SOLUTION KEY: INEPT TRANSFER, REFOCUSING AND DECOUPLING

QUESTION (20 marks)

An acidified aqueous sample from a wafer-cleaning bath contains ammonium ions labelled with ¹⁵N. The ion is modelled as an I₄S group: four equivalent spins I = 1/2 (the protons) and one spin S = 1/2 (the nitrogen). The coupling is assumed to be J = 73 Hz and the ratio of gyromagnetic ratios is assumed to be κ = γI/γS = −10.

(a) Find the state that the INEPT transfer produces. [5]
(b) The I decoupler is switched on directly after the transfer, at the moment when acquisition begins. Find the S signal. [4]
(c) A refocusing period D2 is inserted before decoupling. Find the signal of a general IₙS group and its greatest magnitude. [8]
(d) Give the delays and the signal for the model ion. [3]

PREMISES AND CONVENTIONS

The pulses are ideal. Relaxation and proton exchange with water are left out. The coupling is weak, and it is the same for all I spins. The high-temperature form of the equilibrium state is used, so its deviation from the unit operator is proportional to γI Fz + γS Sz, where Fa = Σ Iₖa is the total I spin along axis a.

In angular-frequency units the coupling Hamiltonian is 2πJ Fz Sz. The coupling among the I spins commutes with Fx, Fy and Fz. Every I operator used below is built from these three, so that coupling drops out.

A pulse of angle β about axis a has the propagator exp(−iβFa) or exp(−iβSa), for either sign of γ. Hence a 90° pulse about x turns z into −y, and a 90° pulse about y turns z into x and x into −z.

The sequence is:

I: 90°x – D1/2 – 180°x – D1/2 – 90°y – D2/2 – 180°x – D2/2 – decouple
S: D1/2 – 180°x – D1/2 – 90°x – D2/2 – 180°x – D2/2 – acquire

Thus D1 and D2 are total delays. Part (b) has the same sequence without the whole D2 block. The first I pulse precedes the first delay.

The unit of signal is the decoupled S signal after a single 90° pulse on S at equilibrium. Its transverse coefficient is γS. The signal in this unit is called E. Its sign refers to the x axis, with the reference pulse applied about y.

WRONG ATTEMPT AT PART (b)

This attempt is wrong and ends in a false answer. Lines W1 to W3 are sound.

W1. The transfer produces the state −2γI sin(πJD1) Fz Sy.

W2. With D1 = 1/(2J) the sine equals 1.

W3. Let M be the eigenvalue of Fz. Without decoupling, S has five lines at offsets JM from its shift, for M = 2, 1, 0, −1, −2. The statistical weights are 1/16, 4/16, 6/16, 4/16, 1/16. Each weight is multiplied by 2M, so the relative intensities are

+4/16, +8/16, 0, −8/16, −4/16.

W4. Decoupling brings the five lines to one frequency, so their sizes add:

4/16 + 8/16 + 0 + 8/16 + 4/16 = 3/2.

W5. The decoupled singlet therefore has the magnitude |E| = (3/2)|κ| = 15.

Wrong answer: a singlet 15 times as strong as the directly excited signal.

THE SYMPTOM

Compare two experiments with identical pulses up to the start of acquisition. In one the decoupler is then switched on; in the other it stays off. At time zero of acquisition the decoupler has acted for no time at all, so both experiments have the same state and the same first data point.

Without decoupling, the first point is the sum of the signed line intensities, because all lines have the phase factor 1 at time zero. By W3 this sum is

4/16 + 8/16 + 0 − 8/16 − 4/16 = 0.

With decoupling, W5 demands a first point of magnitude 15. One state cannot give both values, so the attempt contradicts itself.

THE FAULTY LINE

The fault is in W4. Lines that coincide in frequency add with their signs, because the signal is linear in the density operator. The attempt replaced 2M by |2M|.

The correct line reads: decoupling brings the five lines to one frequency, and their signed intensities add to zero.

The cancellation holds throughout the acquisition. The decoupler acts on the I spins through some unitary operator V, and ideal decoupling removes the coupling from the evolution of S. The I factor of the state becomes V Fz V⁻¹. The detected operator acts on S alone, so the signal contains the trace of this factor over the I states. That trace equals Tr Fz = 0, whatever V is. Hence the answer to part (b) is

E = 0 at every time after the decoupler is switched on.

Nothing in this argument depends on n, J or D1. The antiphase multiplet of any IₙS group cancels in this way.

MENDED DERIVATION

Part (a): the transfer

Step 1. The first pulse turns γI Fz into −γI Fy.

Step 2. Let P denote the simultaneous 180°x pulses on I and S. P reverses both Fz and Sz. It therefore reverses the chemical-shift terms and keeps the product Fz Sz. The block D1/2 – P – D1/2 is thus equivalent to coupling evolution for the full time D1, followed by P, with no shift evolution.

Step 3. Coupling evolution turns each I spin about z by +πJD1 or −πJD1, according to the state of S. With 4Sz² = 1 this gives

−Fy → −Fy cos(πJD1) + 2Fx Sz sin(πJD1).

Step 4. P changes the signs of Fy and Sz and leaves Fx alone:

→ Fy cos(πJD1) − 2Fx Sz sin(πJD1).

Step 5. The 90°y pulse on I turns Fx into −Fz, and the 90°x pulse on S turns Sz into −Sy:

→ Fy cos(πJD1) − 2Fz Sy sin(πJD1).

Step 6. A second scan uses −y instead of y for the last I pulse. This reverses the term in Fz Sy. It leaves the term in Fy unchanged, and also the contribution that started as γS Sz. Half the difference of the two scans is therefore

ρ₁ = −2γI sin(πJD1) Fz Sy.

This is antiphase S magnetisation. Relative to γS, its amplitude carries the factor κ sin(πJD1), whose magnitude is greatest at D1 = 1/(2J).

Part (c): refocusing

Step 7. By the argument of Step 2, the block D2/2 – P – D2/2 gives coupling evolution for the time D2, followed by P. Write θ = πJD2. For I states with the eigenvalue M, the coupling turns S about z by the angle 2Mθ:

−2M Sy → −2M cos(2Mθ) Sy + 2M sin(2Mθ) Sx.

Step 8. Decoupling now begins. By the trace argument given under the faulty line, the signal is the mean over the I states. The weight of M is w(M) = w(−M), the binomial coefficient divided by 2ⁿ. The coefficient of Sy is odd in M, and its mean is zero. The coefficient of Sx is even in M and survives. The final P leaves Sx unchanged and exchanges M with −M, which does not alter the mean. The surviving mean is

fₙ(θ) = Σ w(M) 2M sin(2Mθ).

Step 9. To find this sum, note that 2M is a sum of n independent signs ±1, each with probability 1/2. Hence

Σ w(M) cos(2Mθ) = cosⁿθ.

Differentiation with respect to θ and a change of sign give

fₙ(θ) = n sin θ cosⁿ⁻¹θ.

Step 10. The factor from Part (a) completes the result:

E = κ n sin(πJD1) sin(πJD2) cosⁿ⁻¹(πJD2).

A reversal of the sign of J reverses both sines and leaves the cosine unchanged. The result therefore holds for either sign of J, with |J| used to set the delays. At D2 = 0 it returns E = 0, in agreement with part (b).

Step 11. For n = 1, f₁ = sin θ is greatest at θ = π/2, with the value 1. For n ≥ 2 the derivative is

fₙ′(θ) = n cosⁿ⁻²θ (1 − n sin²θ).

Between 0 and π/2 it is positive while sin θ < 1/√n and negative beyond. The maximum on this interval therefore lies at

sin θ = 1/√n,

and its value is

fₙ,max = √n (1 − 1/n)^((n−1)/2).

The condition on sin θ also covers n = 1. Since |fₙ(π − θ)| = |fₙ(θ)| and |fₙ(θ + π)| = |fₙ(θ)|, no other θ gives a greater magnitude.

The shortest optimal angles and the maxima are:

n = 1: θ = π/2, maximum 1
n = 2: θ = π/4, maximum 1
n = 3: θ = arcsin(1/√3), maximum 2/√3 = 1.155
n = 4: θ = π/6, maximum 3√3/4 = 1.299

These maxima multiply κ sin(πJD1).

Editing by the number of I spins

The dependence of fₙ on n sorts the groups of a mixture when they share J and κ. Take three spectra with equal D1: A at θ = π/4, B at θ = π/2 and C at θ = 3π/4. The factors fₙ are:

n = 1: A = 1/√2, B = 1, C = 1/√2
n = 2: A = 1, B = 0, C = −1
n = 3: A = 3/(2√2), B = 0, C = 3/(2√2)
n = 4: A = 1, B = 0, C = −1

Spectrum B retains n = 1 alone among these four groups. The combination A + C − √2 B retains n = 3 alone. The difference A − C retains n = 2 and n = 4 with equal factors, so these three spectra cannot tell those two groups apart. A fourth spectrum at θ = π/6 can: there f₂ = √3/2 and f₄ = 3√3/4, which stand in the ratio 2 : 3.

Which groups does a given refocusing angle retain, and with what sign? The factors fₙ are plotted against θ/π for n = 1 to 4, with the angles of spectra A, B and C marked. At B only the curve for n = 1 differs from zero, while the curves for n = 2 and n = 4 cross at both A and C.

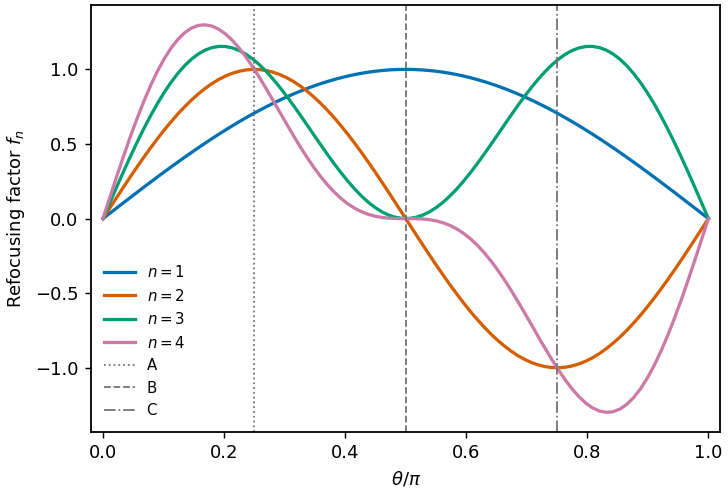

Part (d): the model ion

For n = 4 the editing function is f₄ = 4 sin θ cos³θ. The delays are

D1 = 1/(2J) = 6.85 ms,
D2 = 1/(6J) = 2.28 ms.

The signal is

E = κ · 1 · 3√3/4 = −13.0.

The negative sign comes from κ and means that the line is inverted relative to the reference. The choice D2 = 1/(2J), which is the optimum for n = 1, would give θ = π/2 and f₄ = 0. The refocusing delay therefore has to be set for n = 4.

The delays tolerate a small error in J, because each is set at a stationary point. If the model coupling is instead assumed to be 75 Hz while the delays stay as above, the formula of Step 10 gives 99.83 % of the optimal signal.

SIZE OF THE ERROR

For the model ion the three magnitudes, in units of the directly excited signal, are:

claimed by the attempt, decoupling without refocusing: 15
correct for that same sequence: 0
correct with refocusing for D2 = 1/(6J): 13.0

The error of the attempt is thus 15 units, which is the whole of the claimed signal. Averaging more scans does not help, since each pair of scans contributes zero signal.

The claimed value also exceeds what the refocused sequence delivers, by the factor

(3/2)/(3√3/4) = 2/√3 = 1.155.

Suppose that the noise is independent from scan to scan with equal variance, and that every scan starts from equilibrium. The signal-to-noise ratio then grows as the square root of the number of scans. To reach the ratio that the attempt promised, the refocused experiment needs (2/√3)² = 4/3 times the number of scans planned from the false value.

The remedy costs a delay of 2.28 ms. Its action can be read from the undecoupled signal after the transfer. With S on resonance and t counted from the end of the transfer, Steps 7 to 9 give the x component

κ sin(πJD1) fₙ(πJt).

This component starts at zero and, for the model ion, first reaches its greatest magnitude at t = 1/(6J). Decoupling at t = 0 preserves the zero; decoupling after the refocusing period preserves the maximum.

FINAL ANSWERS

(a) ρ₁ = −2γI sin(πJD1) Fz Sy.
(b) E = 0.
(c) E = κ n sin(πJD1) sin(πJD2) cosⁿ⁻¹(πJD2), with the greatest magnitude |κ| √n (1 − 1/n)^((n−1)/2) for n ≥ 2 and |κ| for n = 1.
(d) D1 = 6.85 ms, D2 = 2.28 ms, E = −13.0.